# Choosing an escape direction at a saddle

Near the saddle of a two-coordinate model, linearized classical motion grows as $e^{\lambda_+t}$, where the lowest eigenvalue of $P(\lambda)=\lambda^2+10\lambda\Gamma+K$ vanishes. $K$ is the Hessian and $10\Gamma$ the friction matrix. A fixed unit direction $v$ gives $v^TPv=\lambda^2+g\lambda+\kappa$, with friction $g$ and curvature $\kappa$. Direction $e$ is the unstable eigenvector of $K$; $v_1$ is the lowest eigenvector of $P(\lambda_e)$.

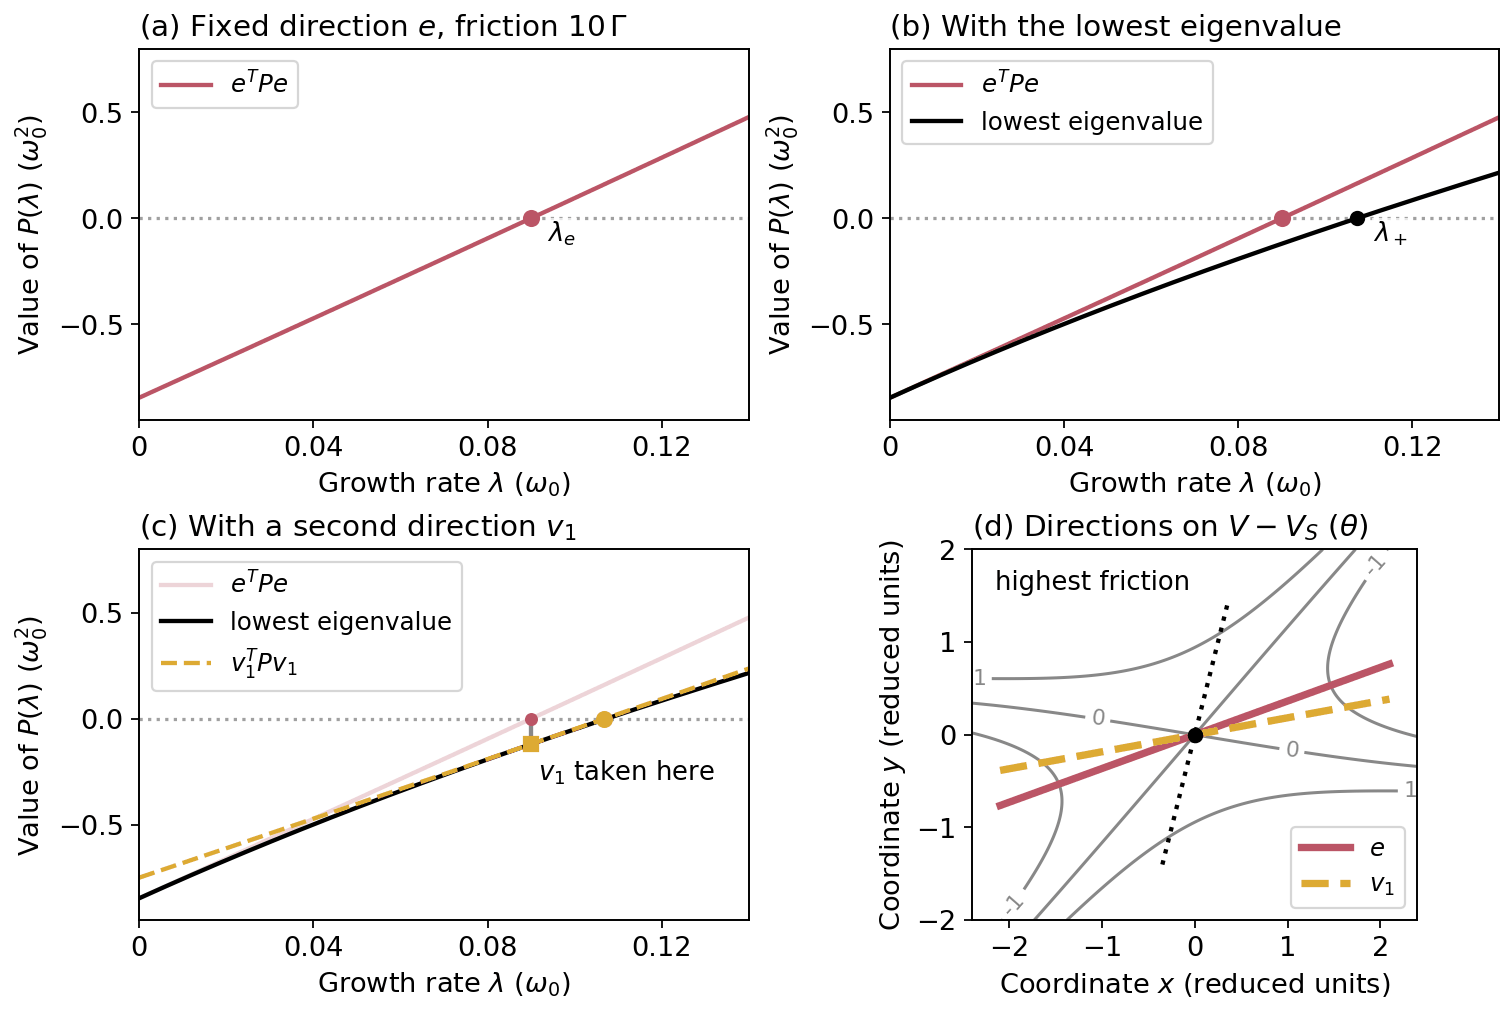

**Exercise**

1. Use (a) and (b) to decide whether a fixed direction can overestimate $\lambda_+$.
2. From (c), extract $\kappa$ and $g$ for both directions. What decides which grows faster?
3. Relate your answer to (d).

**Solution**

1. No. The black curve is the minimum over all unit directions at each $\lambda$. A fixed-direction curve cannot lie below it, so it reaches zero no later.

2. The intercept is $\kappa$; at the root $\lambda_0$, $g=-\kappa/\lambda_0-\lambda_0$.

$$g_e\approx\frac{0.85}{0.09}-0.09\approx9.4,\qquad g_1\approx\frac{0.75}{0.107}-0.107\approx6.9$$

Turning to $v_1$ costs 12% of the downhill curvature but removes about 26% of the friction. Friction wins.

3. Compare both lines with the dotted one: the turn opens the angle to it. The error still left is the gap between the yellow and black zero crossings in (c).